LOSS OF HYDRODYNAMIC SUPPORT ON A PERMEABLE PAD

A sapphire wafer is held at a slight tilt above a moving fibrous pad soaked with slurry. The pad drags slurry into the narrowing gap, and the pressure that builds up there pushes the wafer away. A permeable pad gives the slurry a second way out. If the pad layer has permeability k and thickness H and is sealed below, the pressure at each point under the wafer is the pressure over an impermeable pad divided by

1 + 12kH/h₀³,

where h₀ is the gap at the wafer centre. Two derivations follow. The first balances forces and volume. The second minimises dissipated power. At each "Predict", cover the lines below it and answer first.

1. THE MODEL AND ITS CONVENTIONS

Geometry. The z axis points up. The pad fills −H < z < 0, with its seal at z = −H, and the slurry film fills 0 < z < h. The wafer is a rigid, flat, impermeable disc of radius R. It neither translates nor rotates. The pad moves in the +x direction at constant speed U. With x measured from the wafer centre, the gap is

h = h₀ − θx, with θ > 0 and θR ≪ h₀.

The gap therefore narrows in the direction in which the pad moves.

Slurry. It is an incompressible Newtonian liquid of viscosity μ. Inertia and gravity are left out. The pressure p is counted from ambient pressure, and p = 0 at the rim r = R, both in the film and in the pad beneath it.

Pad. It is rigid, uniform, isotropic and saturated. Slurry moves relative to the fibres by Darcy's law: the volume crossing unit area per unit time is −(k/μ) times the pressure gradient.

Interface. Slip is neglected, so the slurry at z = 0 has the tangential velocity of the pad. Slurry can cross the interface vertically, and the pressure is continuous there.

Thinness. Both h₀ and H are small compared with R, and p is taken as uniform through the depth of film and pad. Section 2 checks this for the pad.

A lateral flux means volume per unit time and unit width. A conductance is lateral flux per unit pressure gradient. The symbol ∇ acts in the x–y plane.

2. FIRST ROUTE: FORCES AND VOLUME

Step 1. Flow in the film.

In a thin film the viscous force balances the pressure gradient:

μ ∂²u/∂z² = ∂p/∂x, with u = U at z = 0 and u = 0 at z = h.

Predict: the solution is a straight line plus a parabola. Which part contains U?

The straight line does. Two integrations and the two wall conditions give

u = U(1 − z/h) − (1/2μ)(∂p/∂x) z(h − z).

Integrating over the gap gives the lateral flux along x:

qₓ = Uh/2 − (h³/12μ) ∂p/∂x.

Along y there is no dragging wall, so the flux there is −(h³/12μ) ∂p/∂y. The film conductance is h³/(12μ).

Step 2. Flow in the pad.

The pressure gradient is the same at every depth of the pad, so Darcy's law multiplied by H gives the lateral flux relative to the fibres:

−(kH/μ)∇p.

The moving pad also carries along the slurry in its pores. If φ is the porosity, this adds a flux φHU along x.

Predict: does this carried slurry help to build pressure?

It does not. The flux φHU has the same value at every x, so as much carried slurry leaves any column of pad as enters it.

Step 3. Conservation of volume.

The wafer is at rest and the pad surface is flat, so h at a fixed point does not change in time. The total flux of film and pad then has zero divergence. Vertical exchange between film and pad cancels in the total, and the seal lets nothing out. Hence

∇·[((h³/12 + kH)/μ) ∇p] = (U/2) ∂h/∂x = −Uθ/2.

The pad has raised the lateral conductance from h³/(12μ) to (h³/12 + kH)/μ. The two layers add because they share one pressure gradient, like two resistors in parallel.

Step 4. Small tilt.

Define the source strength s = Uθ/2. It is the volume per unit area and time that the dragged flow delivers and that the pressure must drive away.

Predict: to first order in θ, which gap belongs in the conductance, h or h₀?

It is h₀. A level wafer has s = 0 and p = 0, so p itself starts at first order in θ. The difference between h and h₀ is also of first order, and its product with ∇p is of second order. With

G = (h₀³/12 + kH)/μ,

the equation becomes

∇²p = −s/G, with p = 0 at the rim.

Step 5. Comparison with an impermeable pad.

Setting k = 0 gives the conductance G₀ = h₀³/(12μ) and a pressure p₀.

Predict: can the two pressures be compared before either is calculated?

They can. The product Gp satisfies ∇²(Gp) = −s and vanishes at the rim. The product G₀p₀ satisfies the same equation and the same rim condition. Poisson's equation with given rim values has one solution, so Gp = G₀p₀ at every point. Therefore

p = p₀ G₀/G = p₀ / (1 + 12kH/h₀³).

The shape of the rim was not used in this step.

For the disc, the solution is a paraboloid:

p = s(R² − r²)/(4G) = 3μUθ(R² − r²) / [2(h₀³ + 12kH)].

Its Laplacian is −s/G, because ∇²r² = 4 in the plane. Integration over the disc gives the upward force

W = 3πμUθR⁴ / [4(h₀³ + 12kH)].

Step 6. The next order in tilt.

Predict: does the next correction to W go as θ² or θ³?

It goes as θ³. Replacing θ by −θ mirrors the gap in x and reverses the sign of the source. The new pressure at x is minus the old pressure at −x, so W changes sign with θ. Even powers of θ are absent, and the relative correction to W starts at order (θR/h₀)².

Step 7. Is the pressure uniform through the pad?

The pad carries the fraction f = kH/(h₀³/12 + kH) of the pressure-driven flux. To feed it, slurry must enter the pad from above at speed fs. The lateral pad flow is uniform in depth, so this vertical speed falls linearly to zero at the seal. Darcy's law gives the pressure difference from top to bottom:

Δp = (μ/k) ∫ fs(z + H)/H dz = μfsH/(2k), integrated from z = −H to 0.

Predict: after division by the central pressure sR²/(4G), does k remain?

It cancels, and the ratio is

Δp/p(0) = 2H²/R².

The condition H ≪ R thus makes the vertical pressure difference small against the central pressure, whatever the permeability.

3. SECOND ROUTE: LEAST DISSIPATION

This route does not solve for the velocity profile. It asks how cheaply, in dissipated power, the surplus slurry can escape.

Step 1. An equivalent sinking wafer.

Split the film flow into the dragged part U(1 − z/h) and an extra part. The dragged part carries the flux Uh/2. As the gap narrows, it leaves behind the volume s = Uθ/2 per unit area and time. The extra flow, in film and pad together, has a lateral flux j that must remove this volume:

∇·j = s.

The dragged part has the same shear at every height. It exerts no net viscous force on any slice of film and needs no pressure gradient. The pressure therefore belongs to the extra flow.

Predict: which simpler motion of a level wafer calls for the same extra flow?

A level wafer at gap h₀, sinking at speed s onto a resting pad, does. It displaces the volume s per unit area and time, and its lateral flow vanishes at the pad surface and at the wafer. To first order in θ, its flow and pressure are those sought.

Step 2. The principle.

Among flows that conserve volume, obey the wall conditions and leave through a rim at p = 0, the true slow flow dissipates least. To see this, add to the true flow a variation whose total lateral flux w has ∇·w = 0. Drag forces in the true flow balance −∇p, so the first-order change of dissipation is −2∫∇p·w dA. Integration by parts turns this into a rim term containing p, which is zero, and a term containing ∇·w, which is also zero. The second-order change is the dissipation of the variation itself, which is not negative.

Step 3. The price of flux through the film.

Let a film flow u(z) vanish at z = 0 and z = h₀ and carry the flux q. Its dissipation per unit area is μ∫(du/dz)² dz. Integration by parts gives

q = ∫u dz = −∫(z − h₀/2)(du/dz) dz.

Predict: which inequality turns this into a lower bound on dissipation?

The Cauchy–Schwarz inequality gives

q² ≤ ∫(z − h₀/2)² dz · ∫(du/dz)² dz = (h₀³/12) ∫(du/dz)² dz.

The film dissipation is therefore at least 12μq²/h₀³. The factor 1/12 appears here as the second moment of the gap about its middle. The bound is reached when du/dz is proportional to z − h₀/2, which the wall conditions allow.

Step 4. The price of flux through the pad.

A lateral Darcy speed v(z) dissipates (μ/k)∫v² dz per unit area. For a given pad flux Q, the same inequality gives at least μQ²/(kH), reached when v is uniform in depth. The dissipation of the vertical motion is left out under the thinness premise.

Step 5. Sharing the flux.

The total flux j = q + Q is given, and the slurry chooses the split that minimises

μ[q²/(h₀³/12) + Q²/(kH)].

Predict: does all the flux take the easier path?

It does not. Each price rises with the square of its flux, so the minimum lies where the marginal prices agree:

q/(h₀³/12) = Q/(kH).

Inserting this split gives the least dissipation per unit area

μj²/(h₀³/12 + kH) = j²/G.

The combined conductance G has appeared without a velocity profile having been solved from the force balance.

Step 6. The route to the rim.

It remains to minimise ∫j² dA with ∇·j = s. Try the radial flux j = sr/2, whose divergence is s. Add any w with ∇·w = 0. The cross term is

2∫j·w dA = (s/2)∫∇(r²)·w dA = (s/2)R² ∮w·n dl = 0,

with n the outward normal at the rim. The last integral is the net outflow of w, which is zero. The term ∫w² dA can only add. The radial flux is the minimum, and it does not depend on k.

Step 7. Pressure from an energy balance.

Take the ring between r and r + dr under the sinking wafer. The wafer supplies the power ps·2πr dr. Pressure work through the ring's sides supplies −d(2πr j p). Their sum is the dissipation 2πr(j²/G) dr.

Predict: what is left when d(rj)/dr = sr is used?

The terms containing p itself cancel, leaving −j dp/dr = j²/G. Hence

dp/dr = −j/G = −sr/(2G), and p = s(R² − r²)/(4G).

For the same tilt, speed and gap, s is the same with and without permeability. The pressure is inversely proportional to G, so

p/p₀ = G₀/G = 1/(1 + 12kH/h₀³).

The overall power balance gives the force as well: sW = ∫(j²/G) dA, so W = πsR⁴/(8G). With s = Uθ/2 this is the force found by the first route.

4. A WORKED CASE

A model pad has thickness H = 1 mm and an assumed permeability k = 1 μm². The slurry has an assumed viscosity μ = 0.002 Pa s. The wafer radius is R = 50 mm, the central gap h₀ = 20 μm and the pad speed U = 1 m/s. The gap changes by θR = 2 μm from centre to edge along x, so θ = 4.00 × 10⁻⁵ and θR/h₀ = 0.100.

Predict: is more than half of the support lost?

Compare 12kH with h₀³. Their ratio is 1.50, which exceeds one, so more than half is lost. The pressure divisor is 2.50.

Central pressure, impermeable pad: 37.5 kPa
Central pressure, permeable pad: 15 kPa
Upward force, impermeable pad: 147 N
Upward force, permeable pad: 58.9 N

The pad carries the fraction 0.600 of the pressure-driven flux. The vertical pressure difference in the pad, divided by the central pressure, is 2H²/R² = 8.00 × 10⁻⁴. These values belong to the model with its assumed permeability and viscosity.

5. WHY PRESSING CLOSER CAN REDUCE SUPPORT

Keep the relative tilt t = θR/h₀ fixed while h₀ changes, so that the small-tilt premise holds equally well at every gap. The force becomes

W = 3πμUtR³h₀ / [4(h₀³ + 12kH)].

For k = 0 it grows as 1/h₀² when the gap shrinks.

Predict: what happens to W on the permeable pad as h₀ tends to zero?

It tends to zero, because the denominator approaches 48kH while the numerator vanishes. Between large and small gaps there is a maximum. Setting dW/dh₀ = 0 gives h₀³ + 12kH = 3h₀³, so

h₀³ = 6kH.

At this gap the pressure divisor is 1 + 12/6 = 3, for any k and H. The greatest force at the given t is

W = πμUtR³/(4h₀²), with h₀ = (6kH)^(1/3).

In the worked case the maximum lies at h₀ = 18.2 μm and amounts to 59.5 N. At smaller gaps, bringing the wafer closer lowers the fluid force. A load above the maximum cannot be held by the fluid at that relative tilt.

As the gap closes, the force on the permeable pad rises to a maximum and then falls, while on the impermeable pad it keeps growing; at wide gaps the two curves draw together. Plotted is W against h₀ on logarithmic axes, with the relative tilt held at t = 0.100 and with the pad, slurry, wafer radius and pad speed of the worked case. The impermeable pad has k = 0, and the vertical line marks the gap of greatest force on the permeable one.

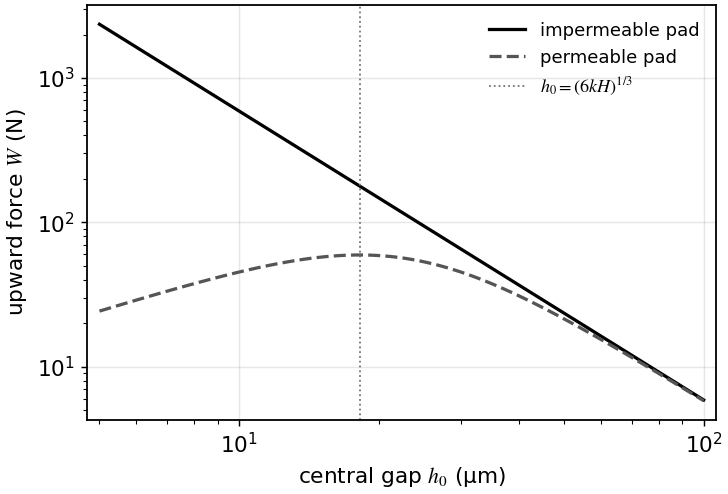

6. WHAT EACH ROUTE ASSUMES

Both routes use the model of section 1: slow Newtonian flow, a rigid saturated pad sealed below, no interface slip, ambient pressure at the rim through the full depth, and film and pad thin compared with the wafer. Both keep the first order in θ and compare pads at the same h₀, θ, U and μ.

The first route assumes the local force balance in the film and solves it for the velocity. It then needs conservation of volume and the uniqueness of the solution of Poisson's equation. Its pressure ratio holds for any wafer outline. The disc enters when the pressure and force are written out.

The second route assumes linear drag laws, from which the principle of least dissipation follows. The film profile is an outcome of the minimum. As written, this route uses the disc to find the radial flux and the ring balance.

7. CHECK YOURSELF

Question 1. Which permeability halves the pressure in the worked case, with all else unchanged?

Answer. The divisor must be 2, so k = h₀³/(12H) = 0.667 μm².

Question 2. The central gap is halved at the same pad. What is the new divisor?

Answer. The ratio 12kH/h₀³ grows eightfold, and the divisor becomes 13.

Question 3. The pad runs backwards. What changes to first order in θ?

Answer. U changes sign, so s and p change sign, and the wafer is pulled towards the pad. The divisor contains no U and stays the same, provided that the slurry remains liquid and fills the gap.